# Coriolis coupling as a gauge field that no frame can remove

I treat $N$ nuclei as classical point masses $m_i$, with the centre of mass at rest at the origin, in a potential $V$ that depends on their shape. I write the space-fixed positions as

$$\mathbf x_i=R\,\mathbf r_i(q),$$

where $R$ is a proper rotation and $q^k$ are $3N-6$ shape coordinates. Choosing the smooth functions $\mathbf r_i(q)$ means choosing a molecule-fixed frame. I stay in a region of non-collinear shapes where the $q^k$ are regular coordinates, so the inertia tensor $I=\sum_i m_i(r_i^2\,\mathbb 1-\mathbf r_i\mathbf r_i^T)$ is invertible.

From here on, vector components are molecule-fixed, $\partial_k=\partial/\partial q^k$, and repeated shape indices are summed. A hat turns a vector into an antisymmetric matrix, $\hat{\mathbf u}\mathbf v=\mathbf u\times\mathbf v$. Then $[\hat{\mathbf u},\hat{\mathbf v}]$ is the hat of $\mathbf u\times\mathbf v$, and $S^T\hat{\mathbf u}S$ is the hat of $S^T\mathbf u$ for a rotation $S$. Rotation angles follow the right-hand rule.

## Problem 1. Find the vector potential

*Write the angular momentum and the Hamiltonian so that the coupling of rotation to vibration appears as a vector potential.*

**Solution.** I define the angular velocity by $\hat{\boldsymbol\omega}=R^T\dot R$. The velocities are $\boldsymbol\omega\times\mathbf r_i+\dot q^k\partial_k\mathbf r_i$, so the angular momentum is

$$\mathbf J=I\,(\boldsymbol\omega+\mathbf A_k\dot q^k),\qquad \mathbf A_k=I^{-1}\sum_i m_i\,\mathbf r_i\times\partial_k\mathbf r_i. \tag{1}$$

Completing the square in the kinetic energy gives

$$T=\tfrac12\,\mathbf J\cdot I^{-1}\mathbf J+\tfrac12\,g_{kl}\dot q^k\dot q^l,\qquad g_{kl}=\sum_i m_i\,\partial_k\mathbf r_i\cdot\partial_l\mathbf r_i-\mathbf A_k\cdot I\mathbf A_l .$$

Differentiating at fixed $\boldsymbol\omega$, I find the momenta $p_k=g_{kl}\dot q^l+\mathbf J\cdot\mathbf A_k$. With $g^{kl}$ the inverse of $g_{kl}$,

$$H=\tfrac12\,\mathbf J\cdot I^{-1}\mathbf J+\tfrac12\,(p_k-\mathbf J\cdot\mathbf A_k)\,g^{kl}\,(p_l-\mathbf J\cdot\mathbf A_l)+V. \tag{2}$$

The cross term $-(\mathbf J\cdot\mathbf A_k)\,g^{kl}p_l$ is the Coriolis coupling.

## Problem 2. Change the frame

*Turn the frame by a smooth, shape-dependent rotation $S(q)$, so that $\mathbf r_i'=S^T\mathbf r_i$ and $R'=RS$. Find $\mathbf A_k'$, and build from it a quantity that transforms as a vector.*

**Solution.** I define $\hat{\boldsymbol\gamma}_k=S^T\partial_kS$. Then

$$\partial_k\mathbf r_i'=S^T\partial_k\mathbf r_i-\boldsymbol\gamma_k\times\mathbf r_i',\qquad I'=S^TIS .$$

I insert these into (1) and use $\sum_i m_i\,\mathbf r_i'\times(\boldsymbol\gamma_k\times\mathbf r_i')=I'\boldsymbol\gamma_k$:

$$\mathbf A_k'=S^T\mathbf A_k-\boldsymbol\gamma_k,\qquad\text{or}\qquad \hat{\mathbf A}_k'=S^T\hat{\mathbf A}_kS-S^T\partial_kS. \tag{3}$$

This is the transformation law of an SO(3) gauge potential. It says that the operator $D_k=\partial_k-\hat{\mathbf A}_k$ becomes $D_k'=S^TD_kS$, so commutators of these operators transform in the same way. Working one out gives $[D_k,D_l]=-\hat{\mathbf B}_{kl}$, with the curvature

$$\mathbf B_{kl}=\partial_k\mathbf A_l-\partial_l\mathbf A_k-\mathbf A_k\times\mathbf A_l,\qquad \mathbf B_{kl}'=S^T\mathbf B_{kl}. \tag{4}$$

The length of $\mathbf B_{kl}$ is therefore the same in every frame. If some frame made all $\mathbf A_k'$ vanish throughout an open region, $\mathbf B_{kl}$ would vanish there in every frame.

## Problem 3. Go round a loop at zero angular momentum

*Carry the shape round a small closed loop in the $(q^k,q^l)$ plane with $\mathbf J=0$. Find the net rotation.*

**Solution.** By (1), $\boldsymbol\omega=-\mathbf A_k\dot q^k$. Writing $R(t)=R(0)\,U(t)$, I get

$$dU=-U\,\hat{\mathbf A}_k\,dq^k .$$

Time has dropped out, so the path fixes the rotation regardless of speed. I measure $q$ from the starting point, let the loop have length of order $\varepsilon$, expand $\mathbf A_k$ to first order and iterate the equation twice. Since $\oint dq^n=0$,

$$U=\mathbb 1-\left(\partial_j\hat{\mathbf A}_n-\hat{\mathbf A}_j\hat{\mathbf A}_n\right)\oint q^j\,dq^n+O(\varepsilon^3).$$

The nonzero integrals are $\oint q^k dq^l=-\oint q^l dq^k=\sigma$. Here $\sigma$ is the signed area, positive for circulation from the $q^k$ axis towards the $q^l$ axis. The surviving terms assemble into (4), giving $U=\mathbb 1+\hat{\boldsymbol\theta}+O(\varepsilon^3)$ with the rotation vector

$$\boldsymbol\theta=-\sigma\,\mathbf B_{kl}. \tag{5}$$

To this order I may evaluate $\mathbf B_{kl}$ at any point within a distance of order $\varepsilon$ from the loop.

In another frame, $S$ has the same value $S_0$ at both ends of the loop, so $U'=S_0^TUS_0$. The rotation seen in space, $R(0)\,U\,R(0)^T$, is then unchanged. This last argument holds for a loop of any size on which $S$ is single-valued.

## Problem 4. Evaluate the curvature at the reference geometry

*Express $\mathbf B_{kl}$ at the equilibrium positions $\mathbf a_i$ through the Coriolis constants.*

**Solution.** By (4) I may compute in any frame. I take the Eckart frame, with mass-weighted normal coordinates $Q_k$ and axes along the principal axes of the equilibrium geometry, whose moments are $I_a$:

$$\mathbf r_i=\mathbf a_i+m_i^{-1/2}\,\boldsymbol\ell_{ik}Q_k .$$

The mode vectors are orthonormal and obey the Eckart conditions:

$$\sum_i\boldsymbol\ell_{ik}\cdot\boldsymbol\ell_{il}=\delta_{kl},\qquad \sum_i\sqrt{m_i}\,\boldsymbol\ell_{ik}=0,\qquad \sum_i\sqrt{m_i}\,\mathbf a_i\times\boldsymbol\ell_{ik}=0 .$$

The last condition removes the constant term from the sum in (1), leaving

$$\mathbf A_l=I(Q)^{-1}\boldsymbol\zeta_{kl}\,Q_k,\qquad \boldsymbol\zeta_{kl}=\sum_i\boldsymbol\ell_{ik}\times\boldsymbol\ell_{il}=-\boldsymbol\zeta_{lk}. \tag{6}$$

The components $\zeta^a_{kl}$ are the Coriolis constants. To lowest order in $Q$, the Coriolis term of (2) is $-\sum_a(J_a/I_a)\,\zeta^a_{kl}Q_kp_l$.

At $Q=0$ the potential vanishes, and $\partial_kA^a_l=\zeta^a_{kl}/I_a$. Antisymmetry makes the two derivatives in (4) add, so

$$\boxed{B^a_{kl}(0)=\frac{2\zeta^a_{kl}}{I_a},\qquad \theta^a=-\frac{2\zeta^a_{kl}}{I_a}\,\sigma} \tag{7}$$

with no sum on $a$. The area $\sigma$ in the $(Q_k,Q_l)$ plane has the dimension of a moment of inertia, so $\boldsymbol\theta$ is dimensionless.

The Eckart frame removes the potential at the reference point. If any $\zeta^a_{kl}$ is nonzero, Problem 2 shows that no frame removes it throughout a neighbourhood of that point.

## Problem 5. Find the Coriolis constant of a methane model

*Model CH₄ as a regular tetrahedron with given masses $m=$ 1.008 amu for H and $M=$ 12 amu for C, and an assumed bond length $r_0=$ 1.1 Å. Assume the force field*

$$V=\tfrac12 f\sum_i(\Delta r_i)^2+\tfrac12\,\rho f\,r_0^2\sum_{i<j}(\Delta\alpha_{ij})^2,$$

*where $\Delta r_i$ and $\Delta\alpha_{ij}$ are the changes of bond lengths and bond angles, $f>0$, and the assumed ratio of bending to stretching stiffness is $\rho=$ 0.1. Find $\boldsymbol\zeta_{xy}$ for $\nu_4$, the lower of the two triply degenerate vibrations.*

**Solution.** I put the hydrogens at $r_0\mathbf n_i/\sqrt3$, with $\mathbf n_i=(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$. All three moments equal $I_0=\tfrac83mr_0^2$.

The vibrations span $A_1+E+2F_2$ of the group $T_d$, and $F_2$ transforms like a polar vector. With $\mu=M/(M+4m)$ and unit vectors $\mathbf e_a$, $a=x,y,z$, I choose two such sets of mass-weighted displacements:

| Pattern | On hydrogen $i$ | On carbon |
|---|---|---|
| $\mathbf t_a$ | $\tfrac12\sqrt\mu\;\mathbf e_a$ | $-\sqrt{1-\mu}\;\mathbf e_a$ |
| $\mathbf s_a$ | $(n_{ia}\mathbf n_i-\mathbf e_a)/\sqrt8$ | $0$ |

They are orthonormal and satisfy the Eckart conditions. Summing over the atoms gives

$$\sum\mathbf t_x\times\mathbf t_y=\mathbf e_z,\qquad \sum\mathbf s_x\times\mathbf s_y=-\tfrac12\mathbf e_z .$$

The mixed sums vanish, because $\mathbf t_a$ is the same on all hydrogens while $\mathbf s_a$ sums to zero over them.

By symmetry, the harmonic potential couples patterns of equal $a$ through one $2\times2$ matrix $K$. The displacement $\xi\,\mathbf t_x+\eta\,\mathbf s_x$ changes bond vector $i$ by

$$\frac{\xi\,\mathbf e_x}{2\sqrt{m\mu}}+\frac{\eta\,(n_{ix}\mathbf n_i-\mathbf e_x)}{\sqrt{8m}} .$$

I project this along and across the bonds, using $\cos\alpha_{ij}=-\tfrac13$ at equilibrium. To first order,

$$\Delta r_i=\frac{n_{ix}}{2\sqrt{3m}}\left(\frac{\xi}{\sqrt\mu}+\sqrt2\,\eta\right),\qquad r_0\Delta\alpha_{ij}=-\frac{n_{ix}+n_{jx}}{\sqrt{6m}}\left(\frac{\xi}{\sqrt\mu}-\frac{\eta}{\sqrt2}\right).$$

Summing the squares gives $V=\tfrac12(\xi,\eta)\,K\,(\xi,\eta)^T$, with

$$K=\frac{f}{3m}\begin{pmatrix}(1+4\rho)/\mu&\sqrt{2/\mu}\,(1-2\rho)\\ \sqrt{2/\mu}\,(1-2\rho)&2(1+\rho)\end{pmatrix}.$$

For $\rho<\tfrac12$ the lower eigenvalue belongs to $\boldsymbol\ell_a=\cos\chi\;\mathbf t_a-\sin\chi\;\mathbf s_a$, where $0<\chi<\pi/2$ and

$$\cos2\chi=\frac{K_{22}-K_{11}}{\sqrt{(K_{22}-K_{11})^2+4K_{12}^2}} .$$

Hence $\boldsymbol\zeta_{xy}=\zeta_4\mathbf e_z$, with

$$\zeta_4=\cos^2\chi-\tfrac12\sin^2\chi=\tfrac14+\tfrac34\cos2\chi. \tag{8}$$

The scale $f$ cancels. For the model I get $\cos2\chi=$ 0.125 and $\zeta_4=$ 0.344, which is positive.

Compared with the same model with the hydrogen mass doubled, CH₄ has the larger $\zeta_4$ for $\rho<\tfrac12$, as the plot of (8) against $\rho$ at fixed $M=$ 12 amu shows. Both curves fall towards $-\tfrac12$ as stiffer bending turns the lower mode into the pure pattern $\mathbf s_a$. For CH₄ the constant changes sign at $\rho=$ 0.322, well above the assumed value, and by (7) the curvature and the rotation round a small loop change sign with it.

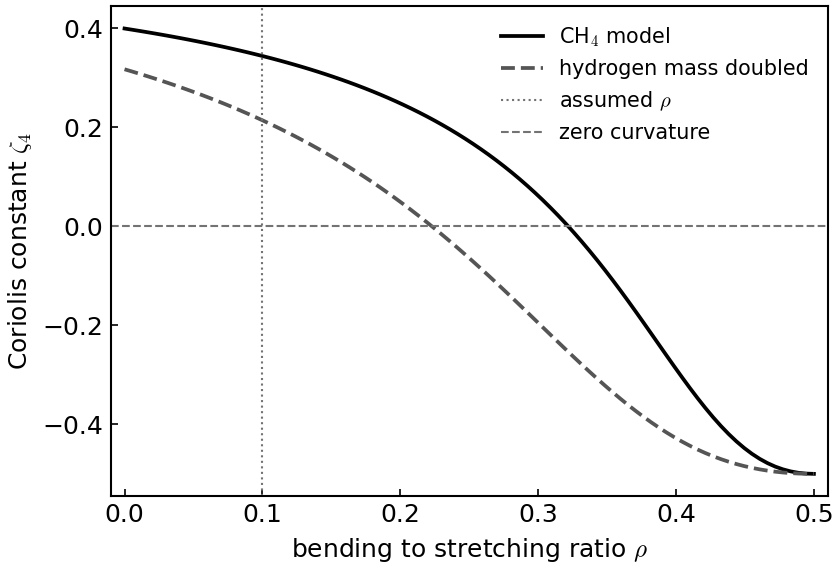

## Problem 6. Try to transform the coupling away

*In the plane of the $\nu_4$ components $Q_x,Q_y$, find a frame in which the ordinary curl of the potential vanishes at the origin. What happens to the curvature?*

**Solution.** I set $b^2=2\zeta_4/I_0$. To first order in $Q$, equation (6) reads

$$\mathbf A_x=-\tfrac12b^2Q_y\,\mathbf e_z,\qquad \mathbf A_y=\tfrac12b^2Q_x\,\mathbf e_z ,$$

where the subscripts on $\mathbf A$ label the modes. I try $S=\exp(bQ_x\hat{\mathbf e}_x)\exp(-bQ_y\hat{\mathbf e}_y)$. To the same order, $\boldsymbol\gamma_x=b\,\mathbf e_x-b^2Q_y\mathbf e_z$ and $\boldsymbol\gamma_y=-b\,\mathbf e_y$, so (3) gives

$$\mathbf A_x'=-b\,\mathbf e_x+\tfrac12b^2Q_y\,\mathbf e_z,\qquad \mathbf A_y'=b\,\mathbf e_y+\tfrac12b^2Q_x\,\mathbf e_z .$$

The curl $\partial_x\mathbf A_y'-\partial_y\mathbf A_x'$ now vanishes at the origin. The cross product in (4), however, supplies $-\mathbf A_x'\times\mathbf A_y'=b^2\mathbf e_z$. I have moved the whole curvature from one term to the other and left its value unchanged.

## Problem 7. Run the methane loop

*At $\mathbf J=0$, drive the model once round the circle $Q_x=\sqrt m\,d\cos\varphi$, $Q_y=\sqrt m\,d\sin\varphi$ in two $\nu_4$ components, with $\varphi$ increasing from $0$ to $2\pi$ and $d=$ 0.1 Å. Hold the other normal coordinates at zero. How far does the molecule turn?*

**Solution.** The area is $\sigma=\pi md^2$. Equations (7) and (8) give, to leading order in $d/r_0$,

$$\boldsymbol\theta=-\frac{2\zeta_4}{I_0}\,\pi md^2\;\mathbf e_z=-\frac{3\pi}{4}\,\zeta_4\left(\frac{d}{r_0}\right)^2\mathbf e_z .$$

The model's values are:

| Quantity | Value |
|---|---|
| Moment of inertia $I_0$ | 3.25 amu Å² |
| Curvature $B^z_{xy}=2\zeta_4/I_0$ | 0.211 amu⁻¹ Å⁻² |
| Loop area $\sigma$ | 0.0317 amu Å² |
| Rotation angle $\lvert\boldsymbol\theta\rvert$ | 6.69 mrad |

I read the sign from (1). In the Eckart frame the circulating vibration carries angular momentum $\zeta_4md^2\dot\varphi$ along $+z$, and the frame turns the opposite way to keep $\mathbf J=0$. Reversing the loop reverses $\sigma$, and with it the rotation.

After one circuit the model molecule has its original shape and has turned by 0.384° about the negative $z$ axis. By Problem 3, this rotation in space is the same in the Eckart frame, in the frame of Problem 6, and in every other smooth, single-valued molecule-fixed frame.